Why does a cusp in the etch rate give a flat facet, and how wide is the facet?

I am modelling the two-dimensional cross-section of a cavity that grows in sapphire in hot acid. My etch rate R(θ) depends on the orientation of the wall and has a V-shaped minimum at the (0 0 0 1) plane, θ = 0. I would like to prove that after a time t the cavity has a flat (0 0 0 1) facet of width t[R′(0+) − R′(0−)], and that step flow turns this into 2vt, with v the lateral step velocity. Why should the slope of a rate curve set a width? Why does the etch rate of the facet itself drop out? And what is meant by the proviso that the neighbouring orientations must "survive"?

Answer

For a convex, self-similar cavity, t[R′(0+) − R′(0−)] is an upper bound on the width of the facet. The facet reaches this bound when orientations arbitrarily close to θ = 0, on both sides, still touch the cavity. A sufficiently slow orientation elsewhere on the rate curve cuts off the ends of the facet and makes it narrower.

1. Conventions and premises

The cavity is a long channel filled with etchant, and nothing depends on the coordinate along the channel. In the cross-section, z points along the normal of the facet, from the liquid into the solid, and x is parallel to the facet. The unit normal of the wall, also pointing into the solid, and the unit tangent are

n(θ) = (sin θ, cos θ),   τ(θ) = (cos θ, −sin θ),   (1)

with components in the order (x, z) and −π < θ ≤ π. A prime means d/dθ with θ in radians, so n′ = τ and τ′ = −n. A point of the wall is called smooth if it has a single tangent line, and a corner otherwise.

P1. Local rate law. At a smooth point the wall advances along its normal at a speed R(θ) that does not depend on position, time or curvature.

P2. Form of the rate. R is positive, continuous, periodic and piecewise twice continuously differentiable, with finite one-sided derivatives. At θ = 0 it has a cusped minimum: R(0) = R₀ and R′(0−) < 0 < R′(0+).

P3. Self-similar growth. The cavity starts from a point at the origin at t = 0. At time t it is the set tK, where K is a fixed, closed, bounded, convex region with the origin in its interior.

P4. Corner rule. At a corner, each direction n(θ) between the normals of the two adjoining sides belongs to a line that touches the cavity at that corner. The corner advances along such a direction no faster than R(θ).

P4 excludes a corner that would outrun a short bevel of orientation θ cut across it. Such a bevel, moving at R(θ), would fall behind the corner and widen.

2. The shape of the cavity

Let p be a point on the boundary of K. The corresponding point of the wall is r = tp, and its velocity is p. If the point is smooth and has the normal n(θ), P1 gives

p·n(θ) = R(θ).   (2)

If it is a corner, P4 gives p·n(θ) ≤ R(θ) for each direction belonging to that corner.

Now choose any θ. The largest value of p·n(θ) over K is reached at a boundary point, which is either a smooth point with this normal or a corner to which this direction belongs. In both cases the largest value is at most R(θ). Hence K lies inside the convex set

W = { p : p·n(θ) ≤ R(θ) for all θ }.

To show that K fills W, suppose that W contained a point q outside K. Since W is convex and contains a small disc around the origin, the segment from the origin to q lies in the interior of W, apart from q itself. This segment crosses the boundary of K, so an arc of that boundary lies in the interior of W. A convex curve has at most countably many corners, so the arc contains a smooth point. But an interior point of W satisfies p·n(θ) < R(θ) for every θ, which contradicts (2). Therefore K = W.

Conversely, W obeys the premises. At each of its boundary points one of the defining inequalities is an equality, because R is continuous and the directions form a closed circle. At a smooth point the line of that equality is the tangent, which gives P1, and the inequalities themselves contain P4.

The cavity at time t is thus the set of points (x, z) with

x sin θ + z cos θ ≤ t R(θ)   for all θ.   (3)

This is the Wulff construction applied to the etch rate. Each orientation contributes a straight line at the distance tR(θ) from the origin, and the cavity is the region inside all these lines. We say that an orientation survives if its line touches the cavity, whether along a facet, at a point of a curved arc or at a corner.

3. Why a slope of R is a position

Take a curved arc of the wall, parametrised by its orientation θ, on which R is twice differentiable. By (2), its points r(θ) satisfy

r·n = tR.

Differentiate with respect to θ. The vector r′ is tangent to the wall, so r′·n = 0, and with n′ = τ there remains

r·τ = tR′.

These are the two components of r in the orthonormal basis (1), so

r(θ) = t[R(θ) n(θ) + R′(θ) τ(θ)].   (4)

The rate fixes how far the tangent line has moved from the origin. The slope of the rate fixes where along this line the point of contact lies.

Differentiating (4) once more, the terms R′n cancel because τ′ = −n, and

r′(θ) = t(R + R″) τ.   (5)

The radius of curvature of the arc is therefore t(R + R″), and an arc of a convex cavity needs R + R″ ≥ 0.

Suppose that such arcs extend to θ = 0 from both sides. At θ = 0 we have n = (0, 1) and τ = (1, 0), so by (4) the arcs end at the points

r₊ = t(R′(0+), R₀),   r₋ = t(R′(0−), R₀).   (6)

Both points lie on the line z = R₀t, and they are a distance t[R′(0+) − R′(0−)] apart. By convexity the segment between them belongs to the cavity, and by (3) with θ = 0 no point of the cavity lies beyond it. The segment is therefore a flat piece of the wall.

4. The width of the facet for a general rate curve

The width can be found from (3) without supposing that the arcs exist. The facet is the part of the line z = R₀t that satisfies all the inequalities, so its points obey

x sin θ ≤ t[R(θ) − R₀ cos θ]   for all θ.

For θ = 0 this reads 0 ≤ 0, and for θ = π it holds because R is positive. For the other angles define

g(θ) = [R(θ) − R₀ cos θ] / sin θ.   (7)

The line of orientation θ crosses the line of the facet at x = t g(θ). For 0 < θ < π the sine is positive and the inequality says x ≤ t g(θ). For −π < θ < 0 the sine is negative, so division reverses the inequality and x ≥ t g(θ). The ends of the facet are therefore

x₊ = t · inf { g(θ) : 0 < θ < π },
x₋ = t · sup { g(θ) : −π < θ < 0 }.   (8)

Its width is w = x₊ − x₋ if this difference is positive, and otherwise there is no facet.

Next let θ approach zero from either side. By P2, R(θ) = R₀ + R′(0±)θ + O(θ²), while cos θ = 1 + O(θ²) and sin θ = θ + O(θ³). The terms R₀ cancel in the numerator of (7), and

g(θ) → R′(0±)   as θ → 0±.

An infimum cannot exceed a limit of the values over which it is taken, and a supremum cannot lie below one. So x₊ ≤ tR′(0+) and x₋ ≥ tR′(0−), which gives

w ≤ t[R′(0+) − R′(0−)].   (9)

Equality requires both ends to reach their bounds. That means g(θ) ≥ R′(0+) for all positive θ and g(θ) ≤ R′(0−) for all negative θ. Multiplying by sin θ, with its sign, shows that (9) is an equality if and only if

R(θ) ≥ R₀ cos θ + R′(0+) sin θ   for 0 < θ < π,
R(θ) ≥ R₀ cos θ + R′(0−) sin θ   for −π < θ < 0.   (10)

The right-hand sides are r₊·n/t and r₋·n/t. Condition (10) thus says that no orientation cuts off either of the two points (6).

5. Surviving neighbours give the full width

Suppose there are surviving orientations θₖ, with 0 < θₖ < π/2, that tend to zero. Let t(ξₖ, ζₖ) be a point at which the line of θₖ touches the cavity. This point lies on that line and also obeys (3) for θ = 0, so

ξₖ sin θₖ + ζₖ cos θₖ = R(θₖ),   ζₖ ≤ R₀.

Since cos θₖ and sin θₖ are positive, these two relations give

ξₖ ≥ [R(θₖ) − R₀ cos θₖ] / sin θₖ = g(θₖ).

The points (ξₖ, ζₖ) lie in the closed, bounded set W. By the Bolzano–Weierstrass theorem a subsequence converges to a point (ξ, ζ) of W. In the limit the equation of the line gives ζ = R₀, and the last inequality gives ξ ≥ R′(0+). The facet therefore extends at least to x = tR′(0+), and by section 4 it extends no further. The same argument with negative angles gives x₋ = tR′(0−).

Under P1 to P4, if orientations arbitrarily close to θ = 0 survive on both sides, the width of the facet is

w = t[R′(0+) − R′(0−)].   (11)

The absence of R₀ has a geometric reason. Adding a term A cos θ to R changes (3) into x sin θ + (z − At) cos θ ≤ tR(θ), which describes the same region shifted by At along z. The part R₀ cos θ of the rate thus sets the depth of the facet, and the remainder R − R₀ cos θ, the numerator of (7), sets its width.

Condition (10) can also be tested through the combination R + R″ that appeared in (5). The derivative of R′(φ) sin(θ − φ) + R(φ) cos(θ − φ) with respect to φ is [R(φ) + R″(φ)] sin(θ − φ). If R has no further kink between 0 and a positive angle θ, integration gives

R(θ) − R₀ cos θ − R′(0+) sin θ = ∫ [R(φ) + R″(φ)] sin(θ − φ) dφ,   (12)

with φ running from 0 to θ. The sine in the integrand is positive for 0 < φ < θ < π. Hence the first line of (10) holds if R has no kink and R + R″ ≥ 0 throughout 0 < θ < π. It fails if R + R″ is negative on an interval that starts at θ = 0, and the facet is then narrower than (11). The same statements hold on the negative side, with R′(0−) in place of R′(0+).

6. Step flow

Add the following premise for orientations with |θ| up to some angle θ₁ ≤ π/2. The surface is a staircase of terraces parallel to the facet, separated by straight steps of height s and spacing ℓ. The terraces recede along z at the speed R₀. Each step retreats parallel to the terraces at a speed v that does not depend on ℓ, and the two kinds of removal add.

The mean slope of the staircase is tan|θ| = s/ℓ. A fixed position x is passed by v/ℓ steps per unit time, and each passage removes a thickness s. The mean surface therefore advances along z at the speed

R₀ + vs/ℓ = R₀ + v tan|θ|.

A displacement along z has the component cos θ along n, so the normal rate is

R(θ) = R₀ cos θ + v sin|θ|.   (13)

The step height has cancelled. The modulus appears because steps of either sign remove material, and it produces the cusp: R′(0+) = v and R′(0−) = −v.

Inserting (13) into (7) gives g = v for 0 < θ ≤ θ₁ and g = −v for −θ₁ ≤ θ < 0. All the step-flow lines on one side thus pass through a single point, (vt, R₀t) on the right and (−vt, R₀t) on the left. This agrees with (5), since (13) has R + R″ = 0 on each side of the cusp, so that each arc shrinks to a corner.

If these two points belong to the cavity, the neighbouring orientations survive by touching it there. By (10), the condition for this is

R(θ) ≥ R₀ cos θ + v sin|θ|   for θ₁ < |θ| < π.   (14)

When (14) holds, (11) gives

w = 2vt.   (15)

Each end of the facet then travels outward at the speed of a step. The ratio of the width to the depth R₀t is 2v/R₀ and does not change with time. If the steps on the two sides have different speeds v₊ and v₋, the slopes are R′(0+) = v₊ and R′(0−) = −v₋, and under (10) the width is (v₊ + v₋)t.

7. The same cusp with different widths

Consider rate curves with two mirror symmetries, R(−θ) = R(θ) and R(π − θ) = R(θ), which are fixed by their values on 0 ≤ θ ≤ π/2. The first symmetry gives x₋ = −x₊. The second, inserted into (7), gives

g(π − θ) = g(θ) + 2R₀ cot θ.

The added term is positive for 0 < θ < π/2, so the angles beyond π/2 do not lower the infimum in (8). Provided the result is positive,

w = 2t · inf { g(θ) : 0 < θ ≤ π/2 }.   (16)

Now let the step speed depend on the step density, taking it to be v + b sin θ with a constant b > −v. On the first quadrant the rate is

R(θ) = R₀ cos θ + v sin θ + b sin²θ,

for which

g(θ) = v + b sin θ,   R + R″ = b(2 − 3 sin²θ).

The slopes at the cusp are ±v for every b. For b ≥ 0 the infimum of g is v, and w = 2vt. For b < 0, R + R″ is negative next to the cusp, the infimum is reached at θ = π/2, and w = 2(v + b)t. In this family the ends of the facet move with the slowest train of steps, and the cusp gives the width when no train is slower than widely spaced steps.

8. Numerical illustration: the (0 0 0 1) facet of sapphire in hot acid

Take the cross-section that contains the directions [0 0 0 1], along z, and [1 1 −2 0], along x. The lattice constants are a = 4.7589 Å and c = 12.991 Å (compiled values listed by Lallet, 2009), and we use them unchanged at the temperature of the bath. The kinetics are those of a model, so the resulting widths are the model's. We assume the two mirror symmetries of section 7, a terrace rate R₀ = 0.2 nm/s, a step speed v = 2 nm/s and a step height s = c/6 = 0.217 nm. The etch time is t = 1800 s.

A surface tilted by 1° from (0 0 0 1) has terraces of width ℓ = s/tan θ = 12.4 nm. By (13) it etches at 0.235 nm/s, which is 17.4 % faster than the facet.

First assume that (13) holds on the whole first quadrant, so that R = R₀|cos θ| + v|sin θ| at all angles. Condition (14) is then met, because |cos θ| ≥ cos θ. The cavity is the rectangle |x| ≤ vt, |z| ≤ R₀t: the four axial orientations impose these limits, and every point within them satisfies (3). The (0 0 0 1) facet lies at the depth

R₀t = 0.360 µm

and has the width

w = 2vt = 7.20 µm.

To test this width against a competing wall, take the plane (1 1 −2 3). It cuts the x axis at a/2 and the z axis at c/3, so its inclination α to (0 0 0 1) obeys tan α = 2c/(3a), and α = 61.2°. By (14), it leaves the facet intact as long as its etch rate is at least

R₀ cos α + v sin α = 1.85 nm/s.

Now give this plane a cusp of its own, with an assumed rate R₁ = 0.8 nm/s, which lies below that threshold, and an assumed step speed u = 2 nm/s. On the first quadrant, let R be the smaller of (13) and

R₁ cos(θ − α) + u sin|θ − α|.

Then g is the smaller of v and the function g₁ obtained by putting this second expression into (7). Expanding the sine and cosine gives

g₁ = R₁ sin α − u cos α + (R₁ cos α − R₀ + u sin α) cot θ   for θ ≤ α,
g₁ = R₁ sin α + u cos α + (R₁ cos α − R₀ − u sin α) cot θ   for θ ≥ α.

With the assumed values, u sin α = 1.75 nm/s exceeds |R₁ cos α − R₀| = 0.185 nm/s. The coefficient of cot θ is therefore positive in the first line and negative in the second. Since cot θ decreases, g₁ falls from +∞ at θ → 0 to a minimum at θ = α and rises after it. It first drops to v at the angle θ₁ given by

tan θ₁ = (R₁ cos α − R₀ + u sin α) / (v − R₁ sin α + u cos α),

which is θ₁ = 40.6°. Below this angle the rate is still (13), so the cusp at (0 0 0 1) and the rate of the slightly tilted surface are unchanged. The infimum in (16), however, is now g₁(α), and

w = 2t(R₁ − R₀ cos α)/sin α = 2.89 µm.

The slow wall cuts off the points (±vt, R₀t) and leaves the facet, at the same depth, with 40 % of the width 2vt = 7.20 µm that it has when the neighbouring orientations survive.

Which orientation decides where the facet ends? The plot shows the position t g(θ) at which the line of orientation θ crosses the line of the facet, for t = 1800 s, R₀ = 0.2 nm/s, v = 2 nm/s, R₁ = 0.8 nm/s and u = 2 nm/s; by (16), the lowest value of each curve is half the width. With step flow alone every line crosses at vt = 3.60 µm, whereas the slow wall leaves the curve unchanged up to θ₁ and then pulls it down to 1.45 µm at θ = α, so that an orientation far from the cusp sets the width.

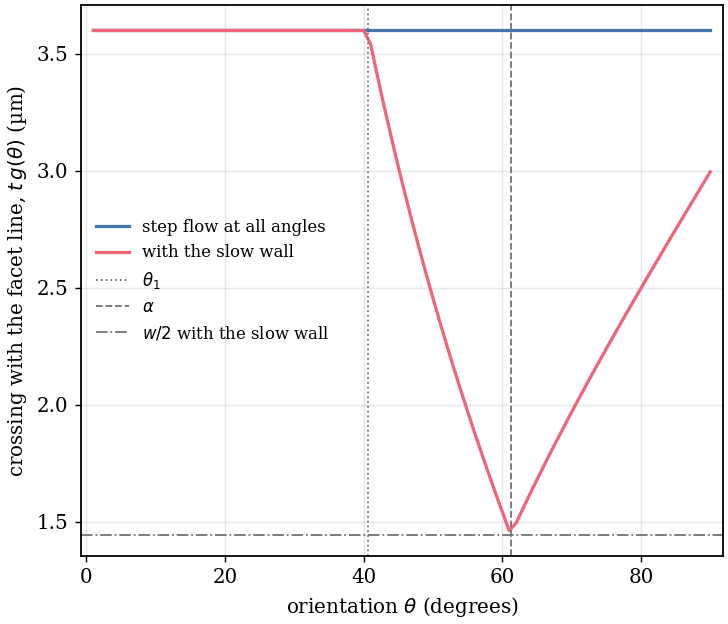

